\section*{Thermal desorption peak of a diffusion-limited film}

\subsection*{Statement}

A film occupies $0<z<L$ and holds one diffusing species at concentration $c(z,t)$. At $t=0$ the concentration has the uniform value $c_0$. The back face $z=0$ is sealed, and from $t=0$ on the surface $z=L$ is a perfect sink. The temperature is uniform through the film and rises as $T=T_0+bt$. The species is neither trapped nor consumed by reaction, and its diffusion coefficient does not depend on position or concentration:
\begin{equation}\label{eq:model}
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2},\qquad
D=D_0e^{-E/kT},\qquad
\left.\frac{\partial c}{\partial z}\right|_{z=0}=0,\qquad c(L,t)=0 .
\end{equation}
Here $k$ is Boltzmann's constant. The signal is the outward flux $J=-D\,\partial c/\partial z$ at $z=L$, in molecules per unit area and time. Define a rate $K$ and a reduced time $u$ by
\begin{equation}\label{eq:u}
K(T)=\frac{\pi^2D(T)}{4L^2},\qquad u(T)=\frac1b\int_{T_0}^{T}K(T')\,dT' .
\end{equation}
Sums over $m$ run over the positive odd integers, one for each diffusion mode.

\textbf{Flux.} For $t>0$,
\begin{equation}\label{eq:flux}
J=\frac{2c_0D}{L}\,S(u),\qquad S(u)=\sum_m e^{-m^2u}.
\end{equation}

\textbf{Peak.} The peak temperature $T_p$, with $u_p=u(T_p)$, satisfies
\begin{equation}\label{eq:peak}
\frac{bE}{kT_p^2}=K(T_p)\,R(u_p),\qquad
R(u)=\frac{\sum_m m^2e^{-m^2u}}{\sum_m e^{-m^2u}} .
\end{equation}
If $E\gg kT_p$ and $K(T_0)\ll K(T_p)$, then $u_p$ is close to 1 and $R(u_p)$ exceeds 1 by about $8e^{-8u_p}$. The slowest mode then controls the peak, and very nearly
\begin{equation}\label{eq:peak1}
\frac{bE}{kT_p^2}=\frac{\pi^2D(T_p)}{4L^2}.
\end{equation}

\textbf{Early edge.} For $u\ll1$ many modes contribute, and their sum is
\begin{equation}\label{eq:edge}
J\simeq\frac{c_0D}{\left(\pi\int_0^tD\,dt'\right)^{1/2}} .
\end{equation}
If also $E\gg kT$ and $K(T_0)\ll K(T)$, this flux varies as $T^{-1}e^{-E/2kT}$. The Arrhenius slope of the early edge is then close to $E/2$.

\subsection*{The model system}

The species is water in a deposited oxide of thickness $L=500$~nm on silicon. The substrate is taken as the sealed face and the vacuum as the sink. The assumed parameters are $E=0.80$~eV, $D_0=10^{-4}$~cm$^2$/s and $c_0=10^{20}$~cm$^{-3}$. All results below belong to this model and not to a particular oxide. The ramp starts at $T_0=300$~K and has the rate $b=0.5$~K/s.

Equation~\eqref{eq:flux} supplies the readings of a model experiment. The peak lies at $T_p=587.1$~K and has the height $J_p=2.24 \times 10^{13}$~cm$^{-2}$s$^{-1}$. Two readings on the early edge are $J_A=9.13 \times 10^{11}$~cm$^{-2}$s$^{-1}$ at $T_A=400$~K and $J_B=2.96 \times 10^{12}$~cm$^{-2}$s$^{-1}$ at $T_B=450$~K. The problem is to recover $E$ and $D_0$ from these readings. Write $\Delta=1/T_A-1/T_B$.

\subsection*{A wrong attempt}

\emph{The argument of this subsection is wrong, and so are the two values it reaches. Its equations carry the letter W.}

Mode $m$ decays $m^2$ times as fast as the slowest mode, so the next mode already decays nine times as fast. The slowest mode controls the peak. Keep it alone, therefore, for the whole ramp:
\begin{equation}\label{eq:w1}
J\approx J_s=\frac{2c_0D}{L}\,e^{-u}.\tag{W1}
\end{equation}
On the early edge $u\ll1$, so the last factor may be replaced by 1:
\begin{equation}\label{eq:w2}
J\approx\frac{2c_0D_0}{L}\,e^{-E/kT}.\tag{W2}
\end{equation}
A plot of $\ln J$ against $1/kT$ is then a straight line of slope $-E$, and the two edge readings give
\begin{equation}\label{eq:w3}
E_w=\frac{k}{\Delta}\ln\frac{J_B}{J_A}=0.365\ \mathrm{eV}.\tag{W3}
\end{equation}
With this energy and the peak temperature, Eq.~\eqref{eq:peak1} fixes the prefactor:
\begin{equation}\label{eq:w4}
D_{0w}=\frac{4L^2}{\pi^2}\,\frac{bE_w}{kT_p^2}\,e^{E_w/kT_p}
=8.44 \times 10^{-9}\ \mathrm{cm^2/s}.\tag{W4}
\end{equation}

\subsection*{The symptom}

\textbf{The peak moves by the wrong amount.} Repeat the ramp at $b'=2$~K/s. Inserted in Eq.~\eqref{eq:peak1}, the pair $E_w$, $D_{0w}$ predicts a peak at 689~K. The model experiment has it at $T_p'=636.3$~K. Dividing Eq.~\eqref{eq:peak1} at one rate by the same equation at the other eliminates $D_0$ and $L$ and gives an energy from the two peaks:
\begin{equation}\label{eq:two}
E_{\mathrm{peaks}}=\frac{k}{1/T_p-1/T_p'}\ln\frac{b'T_p^2}{bT_p'^2}=0.800\ \mathrm{eV}.
\end{equation}
This is more than twice $E_w$. A model with a single activation energy has returned two, and the conflict shows in the readings without any knowledge of the assumed parameters.

\textbf{Water is missing.} By Eq.~\eqref{eq:u}, $D\,dt=(4L^2/\pi^2)\,du$. The area under the curve \eqref{eq:w1} is therefore
\begin{equation}\label{eq:area}
\int_0^\infty J_s\,dt=\frac{8c_0L}{\pi^2}\int_0^\infty e^{-u}\,du=\frac{8}{\pi^2}\,c_0L .
\end{equation}
The film held $c_0L$ per unit area, so 18.9\,\% of the water never leaves. Multiplying $J_s$ by $\pi^2/8$ would restore the area, but a constant factor cancels in Eq.~\eqref{eq:w3} and leaves the wrong energy unchanged.

\subsection*{The faulty line}

The fault is in Eq.~\eqref{eq:w1}, in the extension of the slowest mode to the whole ramp. All modes enter the flux \eqref{eq:flux} with the same weight. The ratio of term $m$ to the first term is $e^{-(m^2-1)u}$, which starts at 1. A fast mode becomes small after it has had time to decay, and not before.

Dropping the mode $m=3$ thus requires $e^{-8u}\ll1$. At the two edge readings $u$ is $2.61 \times 10^{-4}$ and $0.00432$, and $e^{-8u}$ is 0.998 and 0.966. The modes that have not yet decayed by a factor $e$ are those with $m^2u<1$, about $1/(2\sqrt u)$ in number. There are 31 of them at $T_A$ and 8 at $T_B$. Between the readings $D$ rises while the number of contributing modes falls. Equation~\eqref{eq:w2} keeps the first change and omits the second. The peak condition used in Eq.~\eqref{eq:w4} is sound, but it receives a wrong energy.

\subsection*{The mended derivation}

\textbf{Step 1: the modes.} Since $du=K\,dt$, Eq.~\eqref{eq:model} becomes an equation with a constant coefficient,
\begin{equation}\label{eq:red}
\frac{\partial c}{\partial u}=\frac{4L^2}{\pi^2}\frac{\partial^2c}{\partial z^2}.
\end{equation}
The functions $\cos(m\pi z/2L)$ with odd $m$ meet both boundary conditions and form a complete orthogonal set on the film. By Eq.~\eqref{eq:red} each decays as $e^{-m^2u}$. The uniform loading has the coefficients
\begin{equation}
\frac2L\int_0^Lc_0\cos\frac{m\pi z}{2L}\,dz=\frac{4c_0}{m\pi}(-1)^{(m-1)/2},
\end{equation}
so that
\begin{equation}\label{eq:c}
c=\frac{4c_0}{\pi}\sum_m\frac{(-1)^{(m-1)/2}}{m}\cos\frac{m\pi z}{2L}\;e^{-m^2u}.
\end{equation}
At $z=L$ the operation $-\partial/\partial z$ turns the cosine into $(m\pi/2L)(-1)^{(m-1)/2}$. This cancels both the sign and the factor $1/m$, which explains the equal weights and proves Eq.~\eqref{eq:flux}. Integrating $J\,dt=(8c_0L/\pi^2)S\,du$ and using $\sum_m m^{-2}=\pi^2/8$ gives the released fraction
\begin{equation}\label{eq:f}
f(u)=1-\frac{8}{\pi^2}\sum_m\frac{e^{-m^2u}}{m^2}.
\end{equation}
It runs from 0 to 1. The water missing from Eq.~\eqref{eq:area} is the share of the modes $m\ge3$.

\textbf{Step 2: the ramp.} Put $x=E/kT$ and $x_0=E/kT_0$, and introduce the exponential integral $\mathcal E_2(x)=\int_1^\infty s^{-2}e^{-xs}\,ds$. The derivative of $T\mathcal E_2(E/kT)$ with respect to $T$ is $e^{-E/kT}$. The integral in Eq.~\eqref{eq:u} is therefore
\begin{equation}\label{eq:h}
u=\frac{KkT^2}{bE}\,h,\qquad
h=xe^{x}\left[\mathcal E_2(x)-\frac{T_0}{T}\,\mathcal E_2(x_0)\right].
\end{equation}
The factor $h$ vanishes at the start of the ramp. The substitution $s=1+v/x$ gives
\begin{equation}
xe^x\mathcal E_2(x)=\int_0^\infty\frac{e^{-v}\,dv}{(1+v/x)^2}.
\end{equation}
This integral lies between $1-2/x$ and 1, because $1-2v/x<(1+v/x)^{-2}<1$ for $v>0$. Applying these bounds to both terms of $h$ yields
\begin{equation}\label{eq:hb}
1-\frac2x-\left(\frac{T_0}{T}\right)^2\frac{K(T_0)}{K(T)}<h<1 .
\end{equation}
Thus $h$ is close to 1 when $E\gg kT$ and $K(T_0)\ll K(T)$.

\textbf{Step 3: the slope of the curve.} Define the apparent energy as the local Arrhenius slope, $E_{\mathrm{app}}=-d\ln J/d(1/kT)=kT^2\,d\ln J/dT$. In Eq.~\eqref{eq:flux} the factor $D$ contributes $E$. For the factor $S$ use $d\ln S/du=-R$ and $du/dT=K/b$. With Eq.~\eqref{eq:h} the result is
\begin{equation}\label{eq:app}
E_{\mathrm{app}}=E-\frac{KkT^2}{b}\,R=E\left(1-\frac{uR(u)}{h}\right).
\end{equation}
The flux rises where $uR<h$ and falls where $uR>h$. Keeping the slowest mode alone amounts to setting $R=1$, which gives $E(1-u/h)$. The peak and the edge are both decided by the product $uR$.

\textbf{Step 4: the peak.} Setting $E_{\mathrm{app}}=0$ proves Eq.~\eqref{eq:peak} and puts it in the form
\begin{equation}\label{eq:up}
u_pR(u_p)=h(T_p).
\end{equation}
Dividing the numerator and denominator of $R$ by $e^{-u}$ gives
\begin{equation}\label{eq:R}
R=\frac{1+9e^{-8u}+25e^{-24u}+\cdots}{1+e^{-8u}+e^{-24u}+\cdots}
=1+8e^{-8u}+O(e^{-16u}).
\end{equation}
For $h$ near 1, Eq.~\eqref{eq:up} therefore has a root $u_p$ just below $h$, where the higher modes have decayed. In the limit $h\to1$ this root is $u_p=0.9973$, with $R=1.0027$. Replacing $R$ by 1 gives Eq.~\eqref{eq:peak1}.

Let $T_s$ be the temperature that solves Eq.~\eqref{eq:peak1}. The function $\ln(KkT^2/bE)$ is zero at $T_s$, equals $-\ln R(u_p)$ at $T_p$, and has the derivative $(x+2)/T$. To first order in the shift,
\begin{equation}\label{eq:shift}
T_p-T_s\simeq-\frac{T_s\ln R(u_p)}{E/kT_s+2}.
\end{equation}
The higher modes move the peak to a lower temperature, since $R>1$.

\textbf{Step 5: the edge.} For small $u$ the series is summed with Poisson's formula. The Gaussian $e^{-u(2s+1)^2}$ has the Fourier transform
\begin{equation}
\int_{-\infty}^{\infty}e^{-u(2s+1)^2}e^{-2\pi ijs}\,ds
=\frac{(-1)^j}{2}\sqrt{\frac\pi u}\;e^{-\pi^2j^2/4u}
\end{equation}
at integer $j$. The sum of the Gaussian over all integers $s$ counts each odd $m$ twice and equals $2S$. Equating it to the sum of the transform over all $j$ gives
\begin{equation}\label{eq:theta}
S=\frac14\sqrt{\frac\pi u}\;\Theta(u),\qquad
\Theta=1+2\sum_{j=1}^\infty(-1)^je^{-\pi^2j^2/4u}.
\end{equation}
The terms of $\Theta$ alternate in sign and decrease in size, so $1-2e^{-\pi^2/4u}<\Theta<1$. For $u\le1/4$, putting $\Theta=1$ changes the flux by a fraction of at most about $1.0 \times 10^{-4}$. With $\Theta=1$ and $u=(\pi^2/4L^2)\int_0^tD\,dt'$, Eq.~\eqref{eq:flux} becomes Eq.~\eqref{eq:edge}. In terms of $h$ it reads
\begin{equation}\label{eq:edge2}
J\simeq\frac{c_0}{T}\sqrt{\frac{bED_0}{\pi kh}}\;e^{-E/2kT}.
\end{equation}

The thickness has dropped out, whereas Eq.~\eqref{eq:w2} makes the edge flux proportional to $1/L$. The diffusion length $(\int_0^tD\,dt')^{1/2}=2L\sqrt u/\pi$ is 20.9 nm at $T_B$, less than a tenth of the thickness, so the water released so far has come from a layer near the surface. The edge flux at a given temperature also grows as $\sqrt b$, whereas Eq.~\eqref{eq:w2} does not contain $b$.

By Eq.~\eqref{eq:theta}, $uR=1/2-u\,d\ln\Theta/du$, and this tends to $1/2$ as $u\to0$. The slowest mode alone would make it tend to zero. On the edge Eq.~\eqref{eq:app} therefore gives
\begin{equation}\label{eq:half}
E_{\mathrm{app}}\simeq E\left(1-\frac{1}{2h}\right)\simeq\frac E2-kT .
\end{equation}
The last form uses $h\simeq1-2/x$, which holds to first order in $1/x$ once the term in $T_0$ has died away. Just after the start, while $h<1/2$, the flux falls from the $t^{-1/2}$ singularity of Eq.~\eqref{eq:edge}. In the model system it passes its minimum, at $h=1/2$, at 307~K. The rising edge, which contains both readings, lies above this temperature.

\textbf{Step 6: the energy from the edge.} By Eq.~\eqref{eq:edge2}, $\ln(JT\sqrt h)$ is linear in $1/kT$ with slope $-E/2$. Treating $h$ as equal at the two readings gives the mended form of Eq.~\eqref{eq:w3},
\begin{equation}\label{eq:mend}
E_{\mathrm{edge}}=\frac{2k}{\Delta}\ln\frac{J_BT_B}{J_AT_A}
=E+\frac k\Delta\ln\frac{h_A}{h_B}.
\end{equation}
The first expression contains measured quantities alone. The second shows the error made by ignoring the change of $h$.

\subsection*{The size of the error}

\textbf{Flux.} The full flux exceeds the slowest-mode flux by the factor
\begin{equation}\label{eq:ratio}
\frac{J}{J_s}=e^uS(u)=1+e^{-8u}+e^{-24u}+\cdots,
\end{equation}
which decreases steadily with $u$ and behaves as $\frac14\sqrt{\pi/u}$ for small $u$. The table gives this factor for the model system, together with the apparent energy \eqref{eq:app} for all modes and for the slowest mode. Its last row is the peak.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $u$ & $J/J_p$ & $J/J_s$ & $E_{\mathrm{app}}/E$, all & $E_{\mathrm{app}}/E$, slowest\\
\hline
350 & $7.27 \times 10^{-6}$ & $0.00889$ & 164 & 0.459 & 1.000\\
400 & $2.61 \times 10^{-4}$ & $0.0408$ & 27.4 & 0.458 & 1.000\\
450 & $0.00432$ & $0.132$ & 6.77 & 0.454 & 0.995\\
500 & $0.0416$ & $0.336$ & 2.26 & 0.449 & 0.954\\
550 & $0.270$ & $0.713$ & 1.12 & 0.441 & 0.700\\
587.1 & $0.887$ & 1 & 1.0008 & 0 & 0.007\\
\hline
\end{tabular}
\end{center}

The slowest mode carries less than half of the flux below 507~K. The ratio $J/J_s$ comes within 1\,\% of unity at 573~K. By Eq.~\eqref{eq:f}, 54.4\,\% of the water has left by then, so more than half of it is released before the single-mode flux reaches that accuracy.

The outward flux of the model system at $b=0.5$~K/s is plotted against temperature, with points for the full series \eqref{eq:flux} and lines for the early-edge formula \eqref{eq:edge} and the slowest mode \eqref{eq:w1}. The edge formula follows the points over nearly the whole rise but has no peak. The slowest mode follows them through the peak and the fall, but lies too low by a factor of 27.4 at $T_A$ and 6.77 at $T_B$, where the wrong attempt used it.

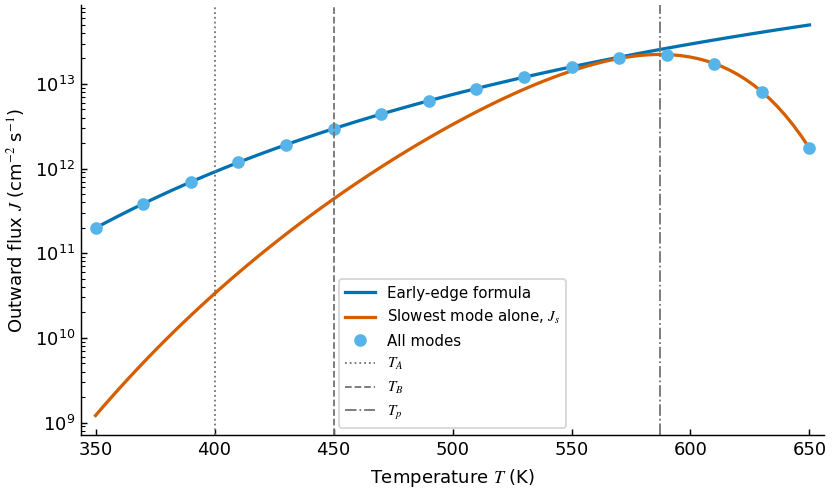

\textbf{Peak.} At the peak $h=0.893$ and $R=1.0066$. Equation~\eqref{eq:peak1} gives $T_s=587.3$~K, which is 0.22~K above the peak of the full series, in agreement with Eq.~\eqref{eq:shift}. The two-rate energy \eqref{eq:two} reproduces the assumed $E$ to better than one part in a thousand.

\textbf{Parameters.} Comparing Eqs.~\eqref{eq:w3} and \eqref{eq:mend} shows what the wrong attempt computes:
\begin{equation}
E_w=\frac{E_{\mathrm{edge}}}{2}-\frac k\Delta\ln\frac{T_B}{T_A}.
\end{equation}
Its value, 0.365~eV, lies 54.4\,\% below the assumed 0.80~eV. The error enters the exponent of Eq.~\eqref{eq:w4} and makes the prefactor too small by a factor of $1.2 \times 10^{4}$. Extrapolated to 300~K, the wrong pair gives a diffusion coefficient too large by a factor of $1700$.

From the same two readings the mended formula \eqref{eq:mend} gives $E_{\mathrm{edge}}=0.803$~eV. The remaining excess of 2.8~meV, under 1\,\% of $E$, comes from the change of $h$ from 0.923 at $T_A$ to 0.915 at $T_B$. With this energy Eq.~\eqref{eq:peak1} gives a prefactor of $1.07 \times 10^{-4}$~cm$^2$/s, which is 6.7\,\% above the assumed value. The energies from the edge and from the two peaks now agree to within 1\,\%.